# Nonrelativistic field shift of an atomic level

I want the shift of an electronic level when the point nucleus of the Coulomb problem is replaced by one of finite size. I first derive it for a general electron density, then for hydrogenic $nS$ states, and finally evaluate it for the 1s level of C$^{5+}$.

## Premises and conventions

I use SI units. The elementary charge is $e>0$, the electron mass is $m$, and the nuclear charge is $Ze$. I abbreviate

$$K=\frac{Ze^2}{4\pi\varepsilon_0},$$

so that an electron at distance $r$ from a point nucleus has potential energy $-K/r$. A positive shift $\Delta E$ means that the level moves up.

My premises are these.

1. The electrons obey the nonrelativistic Schrödinger equation, and their interaction with the nucleus is electrostatic.
2. The nucleus is a rigid charge distribution $Ze\,f(\mathbf s)$, where $\mathbf s$ is measured from the nuclear centre of mass. Here $f\ge 0$, $\int f\,d^3s=1$, and $f=0$ for $s>R$. Its mean square radius is
$$\langle r^2\rangle=\int s^2 f(\mathbf s)\,d^3s .$$
3. In the unperturbed state, which belongs to the point nucleus, the electron number density $\rho_e(r)$ is spherically symmetric about the nucleus. It is continuous near the origin, with $\rho_e(0)>0$.
4. I work to first order in the change of potential. The change has no matrix elements between the chosen state and other states of the same unperturbed energy.
5. In the resulting first-order energy I keep the leading term for small $R$.

Premise 3 restricts the electrons and leaves the nuclear shape free. For 1s, premise 4 holds for any shape, because the degeneracy is that of spin and the potential does not act on spin. For hydrogenic $nS$ with $n\ge2$ I take $f$ to be spherical as well. The perturbation then conserves orbital angular momentum and cannot mix $nS$ with the other states of the shell.

## Step 1: the perturbation

An electron at $\mathbf r$ has potential energy $-K\int f(\mathbf s)\,d^3s/|\mathbf r-\mathbf s|$ in the field of the extended nucleus. Subtracting the point-nucleus value $-K/r$ gives

$$\delta V(\mathbf r)=K\left[\frac1r-\int\frac{f(\mathbf s)}{|\mathbf r-\mathbf s|}\,d^3s\right].$$

With several electrons the perturbation is the sum of $\delta V(\mathbf r_i)$ over all of them. The expectation value of such a sum of one-electron terms is an integral over the number density, so first-order perturbation theory gives

$$\Delta E=\int\rho_e(r)\,\delta V(\mathbf r)\,d^3r .$$

Since $\int f\,d^3s=1$, I can also put the term $1/r$ under the integral over $\mathbf s$:

$$\Delta E=K\int d^3s\,f(\mathbf s)\,g(s),\qquad
g(s)=\int\rho_e(r)\left[\frac1r-\frac1{|\mathbf r-\mathbf s|}\right]d^3r .$$

Exchanging the two integrations needs absolute convergence. Take $R$ small enough that $\rho_e$ is continuous, hence bounded, on the ball $r\le2R$. Inside this ball the singularities $1/r$ and $1/|\mathbf r-\mathbf s|$ are integrable in three dimensions. Outside it both factors are at most $1/R$, and $\rho_e$ has a finite integral. Fubini's theorem therefore applies.

## Step 2: the angular average

Because $\rho_e$ depends on $r$ alone, I may average $1/|\mathbf r-\mathbf s|$ over the directions of $\mathbf r$. With $u$ the cosine of the angle between $\mathbf r$ and $\mathbf s$,

$$\frac12\int_{-1}^{1}\frac{du}{\sqrt{r^2+s^2-2rsu}}
=\frac{(r+s)-|r-s|}{2rs}=\frac1{\max(r,s)} .$$

For $r>s$ the bracket in $g(s)$ averages to $1/r-1/r=0$. For $r<s$ it averages to $1/r-1/s$. Hence

$$g(s)=4\pi\int_0^s\rho_e(r)\,r^2\left(\frac1r-\frac1s\right)dr .$$

A nuclear charge element at distance $s$ thus contributes through the electron density inside the sphere of radius $s$. The direction of $\mathbf s$ has dropped out, so a deformed nucleus gives the same first-order shift as its spherical average.

## Step 3: the leading term, without choosing a shape

The weight in $g(s)$ is nonnegative on $0<r<s$, and its integral is

$$4\pi\int_0^s r^2\left(\frac1r-\frac1s\right)dr
=4\pi\left(\frac{s^2}{2}-\frac{s^2}{3}\right)=\frac{2\pi}{3}s^2 .$$

Let $\rho_{\min}$ and $\rho_{\max}$ be the smallest and largest values of $\rho_e$ on $0\le r\le R$. Replacing $\rho_e$ by either value bounds $g(s)$:

$$\frac{2\pi}{3}\rho_{\min}s^2\le g(s)\le\frac{2\pi}{3}\rho_{\max}s^2\qquad(s\le R).$$

Multiplying by $Kf(\mathbf s)\ge0$ and integrating over $\mathbf s$ preserves the inequalities:

$$\frac{2\pi}{3}K\rho_{\min}\langle r^2\rangle\le\Delta E\le\frac{2\pi}{3}K\rho_{\max}\langle r^2\rangle .$$

As $R\to0$, continuity makes both $\rho_{\min}$ and $\rho_{\max}$ tend to $\rho_e(0)$. The leading term is therefore

$$\boxed{\;\Delta E=\frac{2\pi}{3}\,\frac{Ze^2}{4\pi\varepsilon_0}\,\rho_e(0)\,\langle r^2\rangle\;}$$

It is positive, so the level rises. The shape of the nucleus enters through $\langle r^2\rangle$ and through no other property.

## Step 4: checking two shapes directly

I check the coefficient with potentials that I can write down without the averaging argument, holding the density at $\rho_e(0)$.

**Thin shell of radius $R$.** Inside the shell the electron has the constant potential energy $-K/R$. Outside, it has $-K/r$. So $\delta V=K(1/r-1/R)$ for $r<R$ and zero beyond, and

$$\Delta E=4\pi K\rho_e(0)\int_0^R r^2\left(\frac1r-\frac1R\right)dr=\frac{2\pi}{3}K\rho_e(0)R^2 .$$

For the shell $\langle r^2\rangle=R^2$, in agreement with the boxed formula.

**Uniform sphere of radius $R$.** The interior potential energy is $-K(3R^2-r^2)/(2R^3)$, so for $r<R$

$$\delta V=K\left(\frac1r-\frac{3}{2R}+\frac{r^2}{2R^3}\right).$$

The integral is

$$4\pi K\rho_e(0)\left(\frac{R^2}{2}-\frac{R^2}{2}+\frac{R^2}{10}\right)=\frac{2\pi}{5}K\rho_e(0)R^2 .$$

Here $\langle r^2\rangle=\frac{3}{R^3}\int_0^R s^4\,ds=\frac35R^2$, and the boxed formula again gives $\frac{2\pi}{5}K\rho_e(0)R^2$.

## Step 5: the hydrogenic density at the nucleus

For one electron and a nucleus of mass $M$, I separate off the centre-of-mass motion. The relative motion has the reduced mass

$$\mu=\frac{mM}{m+M},$$

and $\mathbf r$ is the vector from the nuclear centre of mass to the electron. The natural length is

$$a_Z=\frac{\hbar^2}{\mu K}=\frac{m}{\mu}\,\frac{a_0}{Z},\qquad a_0=\frac{4\pi\varepsilon_0\hbar^2}{me^2}.$$

For an $S$ state I write $\psi=u(r)/r$ and $E=-\hbar^2\kappa^2/(2\mu)$. The radial equation is

$$u''=\left(\kappa^2-\frac{2}{a_Zr}\right)u .$$

The bound states have $\kappa=1/(na_Z)$ with $n=1,2,\dots$. To obtain their form I set $x=2\kappa r$ and $u\propto x\,e^{-x/2}w(x)$. In the variable $x$ the equation reads $u''=(1/4-n/x)u$, and inserting the product gives

$$x w''+(2-x)w'+(n-1)w=0 .$$

This is the associated Laguerre equation. Its polynomial solution is $w=L^{(1)}_{n-1}(x)$, so

$$\psi_{nS}(r)=N e^{-\kappa r}L^{(1)}_{n-1}(2\kappa r).$$

To normalise, I need $I_n=\int_0^\infty x^2e^{-x}\,[L^{(1)}_{n-1}(x)]^2dx$. With $k=n-1$, the recurrence relation is

$$xL^{(1)}_k=(2k+2)L^{(1)}_k-(k+1)L^{(1)}_{k+1}-(k+1)L^{(1)}_{k-1},$$

where the last term is absent for $k=0$. The orthogonality relation is

$$\int_0^\infty xe^{-x}L^{(1)}_kL^{(1)}_{j}\,dx=(k+1)\delta_{kj}.$$

I use the recurrence on one factor $xL^{(1)}_k$ in $I_n$. Orthogonality removes the neighbouring polynomials and leaves

$$I_n=(2k+2)(k+1)=2n^2 .$$

The normalisation condition is then

$$1=4\pi N^2\int_0^\infty r^2e^{-2\kappa r}\,[L^{(1)}_{n-1}(2\kappa r)]^2dr
=\frac{4\pi N^2}{(2\kappa)^3}\,2n^2=\frac{\pi N^2n^2}{\kappa^3},$$

so $N^2=\kappa^3/(\pi n^2)$. Since $L^{(1)}_{n-1}(0)=n$, the density at the origin is

$$\rho_e(0)=|\psi_{nS}(0)|^2=N^2n^2=\frac{\kappa^3}{\pi}=\frac{1}{\pi n^3a_Z^3}
=\frac{Z^3}{\pi n^3a_0^3}\left(\frac{\mu}{m}\right)^3 .$$

The density $|\psi_{nS}|^2$ is spherical and continuous, as premise 3 requires.

## Step 6: the hydrogenic shift

I insert this density into the boxed formula:

$$\Delta E_{nS}=\frac23\,\frac{e^2}{4\pi\varepsilon_0}\,\frac{Z^4}{n^3a_0^3}\left(\frac{\mu}{m}\right)^3\langle r^2\rangle .$$

To bring out the powers of the fine-structure constant $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$, I use the reduced Compton wavelength $\bar\lambda_C=\hbar/(mc)$. Then

$$\frac{e^2}{4\pi\varepsilon_0}=\alpha\hbar c=\alpha\,mc^2\,\bar\lambda_C,\qquad a_0=\frac{\bar\lambda_C}{\alpha}.$$

The factor $e^2/(4\pi\varepsilon_0a_0^3)$ becomes $\alpha^4mc^2/\bar\lambda_C^2$, and therefore

$$\boxed{\;\Delta E_{nS}=\frac{2}{3n^3}\,(Z\alpha)^4\left(\frac{\mu}{m}\right)^3mc^2\,\frac{\langle r^2\rangle}{\bar\lambda_C^2}\;}$$

The electron mass $m$ stands in $mc^2$ and in $\bar\lambda_C$. The reduced mass enters through the explicit cube, which comes from the density at the nucleus.

Two consequences follow.

- The shift falls as $1/n^3$, so 2S rises by one eighth of the 1S shift. The finite nuclear size therefore lowers the 1S–2S transition energy by $\frac78\Delta E_{1S}$.
- For two nuclei of the same $Z$, compared at the same $\mu$, the shifts differ by $\Delta E_{nS}$ with $\langle r^2\rangle$ replaced by the difference of the two mean square radii.

## Numerical illustration: the 1s level of C$^{5+}$

I take $Z=6$, $n=1$ and a neutral-atom mass of 12 amu. For the nuclear mass $M$ I subtract six electron masses and leave out the mass equivalent of the electronic binding energy. This gives

$$\frac{\mu}{m}=0.9999543.$$

For the nuclear size I use an assumed root-mean-square charge radius $\sqrt{\langle r^2\rangle}=2.5 \times 10^{-15}$ m. The shift below is that of this model nucleus.

The length scale is $a_Z=8.82 \times 10^{-12}$ m, and the density at the nucleus is

$$\rho_e(0)=\frac1{\pi a_Z^3}=4.64 × 10³²\ \mathrm{m^{-3}} .$$

The boxed formulas then give

$$\Delta E_{1s}=0.0525\ \mathrm{meV},\qquad
\frac{\Delta E_{1s}}{h}=1.27 × 10¹⁰\ \mathrm{Hz}.$$

The inequalities of Step 3 show how well the leading term represents the first-order integral. The 1s density is $\rho_e(0)e^{-2r/a_Z}$, so on $r\le R$ its largest value is $\rho_e(0)$ and its smallest is $\rho_e(0)e^{-2R/a_Z}$. If I also assume a uniformly charged sphere, then $R=\sqrt{5/3}\,\sqrt{\langle r^2\rangle}=3.23 \times 10^{-15}$ m. The first-order integral with the full 1s density lies below the leading term by at most the fraction

$$1-e^{-2R/a_Z}=7.3 × 10⁻⁴.$$

The root-mean-square radius $\sqrt{\langle r^2\rangle}$ is varied in the plot, which shows the shortfall of the first-order integral from the leading term, and its upper bound, for the 1s level and a uniformly charged sphere with $Z=6$ and a neutral-atom mass of 12 amu held fixed. Both curves rise almost linearly with the radius, and the actual shortfall stays below the bound throughout. For the model nucleus it is 0.030 %.

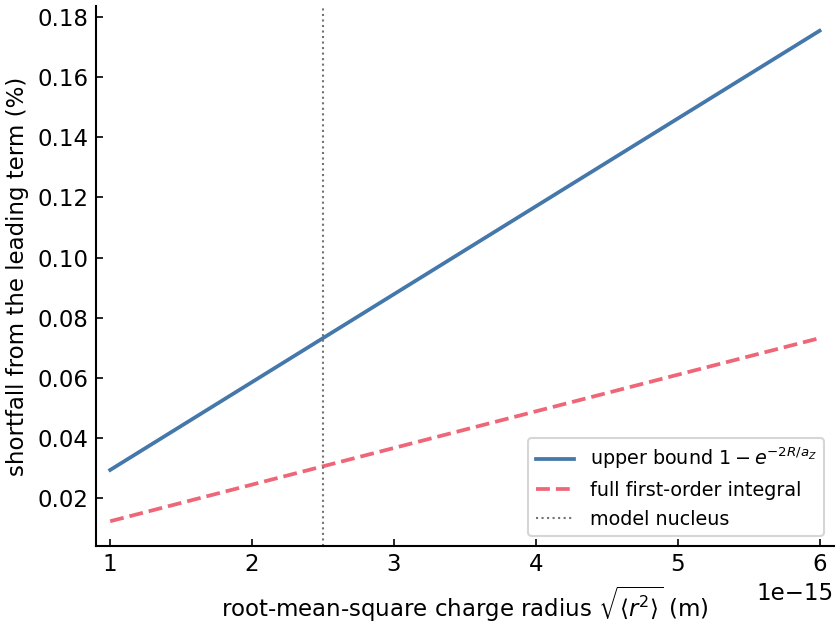

Within the premises, the finite size of the model nucleus raises the 1s level of C$^{5+}$ by 0.0525 meV.